# Body-effect limit on the gain of a depletion-load inverter

A saturated depletion transistor with its gate tied to its source would be a constant-current load if its threshold were fixed. In an inverter with a grounded substrate, the source of the load is the output node, so its threshold moves with the output voltage. With both transistors saturated and no channel-length modulation, this body effect sets the voltage gain to

$$
A\equiv\frac{dV_{out}}{dV_{in}}=-\frac{\sqrt{k_E/k_L}}{\eta},\qquad \eta=\frac{\gamma}{2\sqrt{2\phi_F+V_{out}}}.
$$

Here $k_E$ and $k_L$ are the current factors of the driver and the load, $\gamma$ is the load's body-effect coefficient, and $\phi_F$ is the Fermi potential of the substrate. We derive this result, the output range in which it holds, and the bound it places on the noise margins.

## Circuit, conventions and premises

Both transistors are n-channel devices on a grounded p-type substrate, and node voltages are measured from ground. The enhancement driver (subscript $E$) has its source at ground, its gate at the input and its drain at the output. The depletion load (subscript $L$) has its drain at the supply $V_{DD}$, and its gate and source at the output. The gate–source, drain–source and source–body voltages are therefore:

| Device | $V_{GS}$ | $V_{DS}$ | $V_{SB}$ |
|---|---|---|---|
| Driver | $V_{in}$ | $V_{out}$ | $0$ |
| Load | $0$ | $V_{DD}-V_{out}$ | $V_{out}$ |

Currents count as positive from drain to source. The elementary charge $q$ and the Fermi potential $\phi_F$ are positive, and $0\le V_{out}\le V_{DD}$.

**P1. Static operation.** No current flows into the gates, the substrate or a following stage.

**P2. Square law.** A transistor with threshold $V_T$ has the overdrive $V_{ov}=V_{GS}-V_T$. It carries no current for $V_{ov}\le 0$. For $V_{ov}>0$,

$$
I=\begin{cases}k\left(V_{ov}V_{DS}-\tfrac12V_{DS}^2\right), & V_{DS}<V_{ov}\quad\text{(triode)},\\[4pt] \tfrac12 kV_{ov}^2, & V_{DS}\ge V_{ov}\quad\text{(saturation)}.\end{cases}\tag{1}
$$

The factor $k$ is independent of bias, and one threshold, evaluated at the source, serves for the whole channel. The saturation current does not depend on $V_{DS}$, so there is no channel-length modulation. Step 6 relaxes this last assumption.

**P3. Threshold.** The substrate has a uniform acceptor density $N_A$ and permittivity $\varepsilon_s$, and is treated in the depletion approximation. Threshold is reached when the band bending at the source equals $2\phi_F+V_{SB}$, with the inversion charge taken as zero at that point. The implant that makes the load normally on is modelled as a fixed sheet of charge at the oxide interface, included in the flat-band voltage $V_{FB}$.

**P4. Signs and sizes.** The driver threshold $V_{TE}$ is positive. The load threshold $V_{TL}$ is negative for every output from $0$ to $V_{DD}$, and its magnitude at $V_{SB}=0$ is less than $V_{DD}$.

## Step 1. The load threshold follows the output

Let the depletion layer under the gate have depth $x_d$. By Gauss's law, the field at depth $x$ within it is $qN_A(x_d-x)/\varepsilon_s$. Integrating across the layer gives a band bending of $qN_Ax_d^2/(2\varepsilon_s)$. Setting this equal to $2\phi_F+V_{SB}$, as P3 requires, gives the depth and the magnitude $Q_d$ of the depletion charge per unit area:

$$
x_d=\sqrt{\frac{2\varepsilon_s(2\phi_F+V_{SB})}{qN_A}},\qquad Q_d=qN_Ax_d=\sqrt{2q\varepsilon_sN_A(2\phi_F+V_{SB})}.
$$

The gate–body voltage at threshold is the sum of $V_{FB}$, the band bending and the oxide drop $Q_d/C_{ox}$, where $C_{ox}$ is the oxide capacitance per unit area. Subtracting $V_{SB}$ refers the gate voltage to the source:

$$
V_T=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F+V_{SB}},\qquad \gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}}.
$$

The driver has $V_{SB}=0$, so $V_{TE}$ is a constant. The load has $V_{SB}=V_{out}$. Writing $V_{TL0}$ for its threshold at zero source–body voltage, we obtain

$$
V_{TL}(V_{out})=V_{TL0}+\gamma\left(\sqrt{2\phi_F+V_{out}}-\sqrt{2\phi_F}\right).\tag{2}
$$

The sensitivity of this threshold to the source voltage is

$$
\eta\equiv\frac{dV_{TL}}{dV_{out}}=\frac{\gamma}{2\sqrt{2\phi_F+V_{out}}}=\frac{C_d}{C_{ox}}.\tag{3}
$$

The last form follows by inserting $\gamma$ and $x_d$, with $C_d=\varepsilon_s/x_d$ the depletion capacitance per unit area at the load's source.

Because the load has $V_{GS}=0$, its overdrive is $U\equiv-V_{TL}$, which is positive by P4. Equation (3) gives $dU/dV_{out}=-\eta$: raising the output reduces the overdrive of the load.

## Step 2. Current balance fixes the transfer curve

By P1 and Kirchhoff's current law at the output node, the two transistors carry the same current $I$. Suppose that both are saturated; Step 4 finds the outputs for which this is so. Equation (1) then gives

$$
I=\tfrac12k_E\,(V_{in}-V_{TE})^2=\tfrac12k_L\,U^2.\tag{4}
$$

Both overdrives are positive, so we take the positive square root on each side. With $r\equiv\sqrt{k_E/k_L}$,

$$
V_{in}=V_{TE}+\frac{U(V_{out})}{r}.\tag{5}
$$

For $\gamma>0$, a given input admits no second operating point. The driver current in (1) does not decrease as $V_{out}$ rises. The load current has the derivative $-k_L\eta U$ in saturation and $-k_L[\eta V_{DS}+(U-V_{DS})]$ in triode, and both are negative. The difference between driver and load currents is thus strictly increasing in $V_{out}$ and has at most one zero.

## Step 3. Differentiation gives the gain

Differentiate (5) with respect to $V_{out}$, using $dU/dV_{out}=-\eta$:

$$
\frac{dV_{in}}{dV_{out}}=-\frac{\eta}{r}.
$$

For $\gamma>0$ this derivative is nonzero, so the inverse function theorem gives the gain as its reciprocal:

$$
\boxed{A=-\frac{\sqrt{k_E/k_L}}{\eta}=-\frac{2}{\gamma}\sqrt{\frac{k_E}{k_L}}\,\sqrt{2\phi_F+V_{out}}}\tag{6}
$$

If instead $\gamma=0$, then $U$ is constant and (5) assigns one and the same input to every output at which both devices are saturated. That part of the transfer curve is then vertical. Within P1–P4, the body effect is what makes its slope finite.

The same result can be written with small-signal conductances. The transconductance of a saturated device is $g_m=\partial I/\partial V_{GS}=kV_{ov}=\sqrt{2kI}$. A small input change raises the driver current by $g_{mE}\,dV_{in}$, and a small output change alters the load current by $-\eta g_{mL}\,dV_{out}$. Equating the two changes gives

$$
A=-\frac{g_{mE}}{\eta\,g_{mL}}.\tag{7}
$$

The load therefore acts as a conductance $\eta g_{mL}$, although its gate–source voltage is fixed. The common current cancels in $g_{mE}/g_{mL}=r$, which returns (6).

Three consequences follow at a given output within the saturated range:

- Scaling both current factors together changes the current and leaves the gain unchanged. Doubling the gain by sizing takes four times the ratio $k_E/k_L$.
- Neither $V_{TE}$ nor $V_{TL0}$ appears in (6). Changing them shifts the input at which that output is reached, without changing the slope there.
- By (3), $|A|=rC_{ox}/C_d$. The gain magnitude grows with the output because the depletion layer deepens and $C_d$ falls.

## Step 4. The range in which both devices are saturated

Introduce the abbreviations

$$
s=\sqrt{2\phi_F+V_{out}},\qquad B=-V_{TL0}+\gamma\sqrt{2\phi_F},
$$

so that $V_{out}=s^2-2\phi_F$ and $U=B-\gamma s$.

**Driver.** Saturation requires $V_{out}\ge V_{in}-V_{TE}$, which by (5) is $rV_{out}\ge U$. In terms of $s$,

$$
rs^2+\gamma s-(B+2r\phi_F)\ge0.
$$

The constant term is negative, so the quadratic has one positive root. The condition is $s\ge s_a$, with

$$
s_a=\frac{-\gamma+\sqrt{\gamma^2+4r(B+2r\phi_F)}}{2r}.\tag{8}
$$

**Load.** Saturation requires $V_{DD}-V_{out}\ge U$, or

$$
s^2-\gamma s-(V_{DD}+2\phi_F-B)\le0.
$$

By P4 this inequality holds strictly at $V_{out}=0$, so that point lies between the two roots. For nonnegative outputs the condition is therefore $s\le s_b$, where $s_b$ is the larger root:

$$
s_b=\frac{\gamma+\sqrt{\gamma^2+4(V_{DD}+2\phi_F-B)}}{2}.\tag{9}
$$

Provided $s_a<s_b$, equation (6) holds under P1–P4 in the output window

$$
V_a\le V_{out}\le V_b,\qquad V_a=s_a^2-2\phi_F,\qquad V_b=s_b^2-2\phi_F.
$$

Across this window, $|A|=2rs/\gamma$ rises from $2rs_a/\gamma$ to $2rs_b/\gamma$.

## Step 5. Consequence for the noise margins

By (5), the input interval that carries the output across the window has the width

$$
\Delta V_{in}=\frac{U(V_a)-U(V_b)}{r}=\frac{\gamma\,(s_b-s_a)}{r}.\tag{10}
$$

Define $V_{IL}$ and $V_{IH}$ as the lowest and highest inputs at which $|A|\ge1$. With $V_{OL}$ and $V_{OH}$ the low and high output levels, the noise margins are $NM_L=V_{IL}-V_{OL}$ and $NM_H=V_{OH}-V_{IH}$.

If $2rs_a/\gamma>1$, the gain magnitude exceeds unity throughout the window. The whole interval (10) then lies between $V_{IL}$ and $V_{IH}$, so $V_{IH}-V_{IL}\ge\Delta V_{in}$. Adding the two margins gives

$$
NM_L+NM_H\le(V_{OH}-V_{OL})-\Delta V_{in}.\tag{11}
$$

At least $\Delta V_{in}$ of the logic swing is thus unavailable as noise margin.

## Step 6. Channel-length modulation lowers the mid-supply gain

Now multiply each saturation current by $1+\lambda V_{DS}$, with the same constant $\lambda\ge0$ for both devices, and keep the saturation conditions of P2. The current balance becomes

$$
k_E(V_{in}-V_{TE})^2(1+\lambda V_{out})=k_LU^2\left[1+\lambda(V_{DD}-V_{out})\right].
$$

Take the logarithm of both sides and differentiate with respect to $V_{out}$. Calling the new gain $A_\lambda$,

$$
\frac{2}{V_{in}-V_{TE}}\,\frac{1}{A_\lambda}+\frac{\lambda}{1+\lambda V_{out}}=-\frac{2\eta}{U}-\frac{\lambda}{1+\lambda(V_{DD}-V_{out})}.
$$

Consider $V_{out}=V_{DD}/2$, and suppose that it lies inside the window. There the two modulation factors are equal and cancel from the current balance, so $V_{in}-V_{TE}=U/r$ still holds. Substituting this and multiplying by $U/2$ gives

$$
A_\lambda=-\frac{r}{\eta+\eta_\lambda},\qquad \eta_\lambda=\frac{\lambda U}{1+\lambda V_{DD}/2}.\tag{12}
$$

Since $\eta_\lambda\ge0$, we have $|A_\lambda|\le r/\eta$, with equality at $\lambda=0$. Reducing the channel-length modulation therefore raises the mid-supply gain magnitude toward the body-effect value (6), which is its upper limit.

## Numerical illustration

Take a supply of $V_{DD}$ = 12 V and evaluate the inverter at $V_{out}$ = 6 V. The device parameters below are assumed values of a model inverter, and the results belong to that model.

| Parameter | Assumed value |
|---|---|
| Driver threshold $V_{TE}$ | 1 V |
| Load threshold $V_{TL0}$ | −4 V |
| Body-effect coefficient $\gamma$ | 0.5 $\mathrm{V}^{1/2}$ |
| Band bending $2\phi_F$ | 0.6 V |
| Driver factor $k_E$ | 0.2 $\mathrm{mA/V^2}$ |
| Load factor $k_L$ | 0.05 $\mathrm{mA/V^2}$ |
| Modulation parameter $\lambda$ (used in (12) alone) | 0.01 $\mathrm{V}^{-1}$ |

**Premises.** Equation (2) gives a load threshold of −2.61 V at $V_{out}=V_{DD}$. The threshold increases with the output, so it is negative over the whole range. Its magnitude at zero bias is below the supply, and P4 is satisfied.

**Operating point.** At the chosen output, $V_{TL}$ = −3.10 V. With $r$ = 2, equation (5) gives $V_{in}$ = 2.55 V, and (4) gives $I$ = 0.241 mA. Equations (8) and (9) place the window between 1.81 V and 9.18 V, so both devices are saturated at this point.

**Gain.** Equations (3), (5) and (6) give the following values at the operating point and at the edges of the window:

| Point | $V_{out}$ (V) | $V_{in}$ (V) | $\eta$ | $A$ |
|---|---|---|---|---|
| Driver at edge of saturation | 1.81 | 2.81 | 0.161 | −12.4 |
| Operating point | 6.00 | 2.55 | 0.0973 | −20.6 |
| Load at edge of saturation | 9.18 | 2.41 | 0.0800 | −25.0 |

At the operating point, $g_{mE}$ = 0.310 mA/V and $\eta g_{mL}$ = 0.0151 mA/V, and (7) gives the same gain. Solving the current balance numerically with the full law (1), at inputs 1 mV above and below the operating point, gives a slope of −20.6, in agreement with (6).

Step 4 confines (6) to a window of outputs, and the figure shows this by plotting $|A|$ against $V_{out}$ from (6) and from the full law (1), with the assumed parameters, $V_{DD}$ = 12 V and $\lambda=0$. Between $V_a$ = 1.81 V and $V_b$ = 9.18 V the two curves coincide, rising from 12.4 to 25.0. Below $V_a$ the driver is in triode and above $V_b$ the load is, and on both sides the gain magnitude falls steeply below the body-effect value.

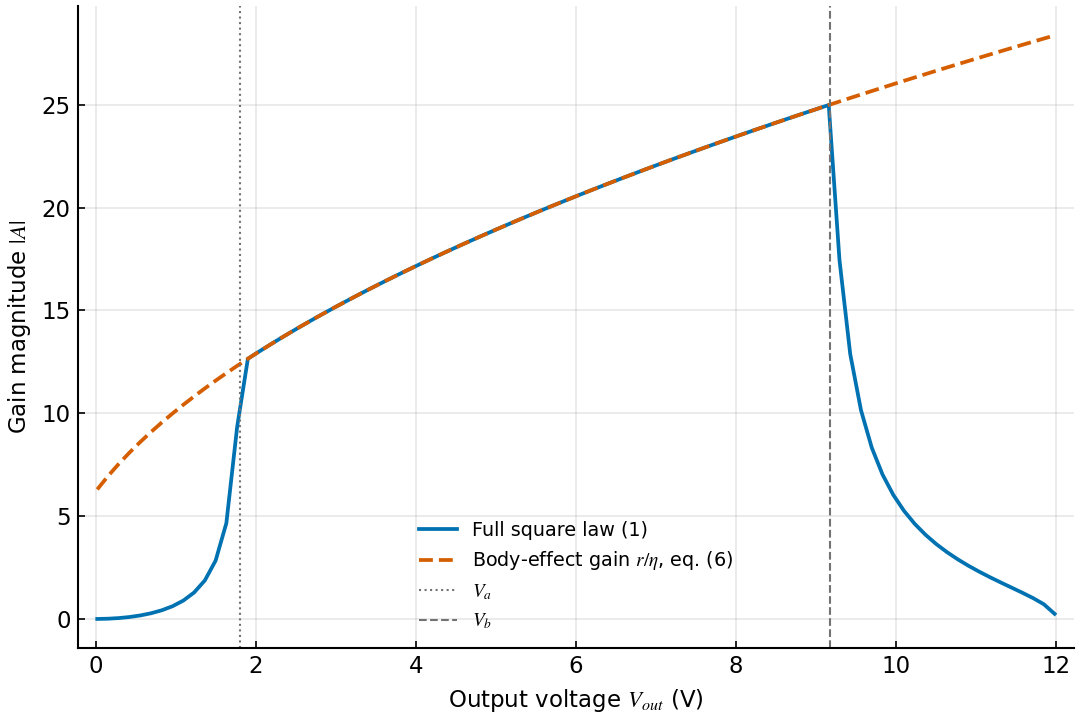

**Noise margins.** The gain magnitude exceeds unity throughout the window, so (11) applies. By (10), the sum of the two margins falls short of the logic swing by at least 0.394 V.

**The limit.** The operating point is at mid-supply, so (12) applies. The assumed channel-length modulation gives $\eta_\lambda$ = 0.0293 and $A_\lambda$ = −15.8. Removing it raises the gain magnitude at $V_{out}$ = 6 V to the body-effect limit, $\sqrt{k_E/k_L}/\eta$ = 20.6.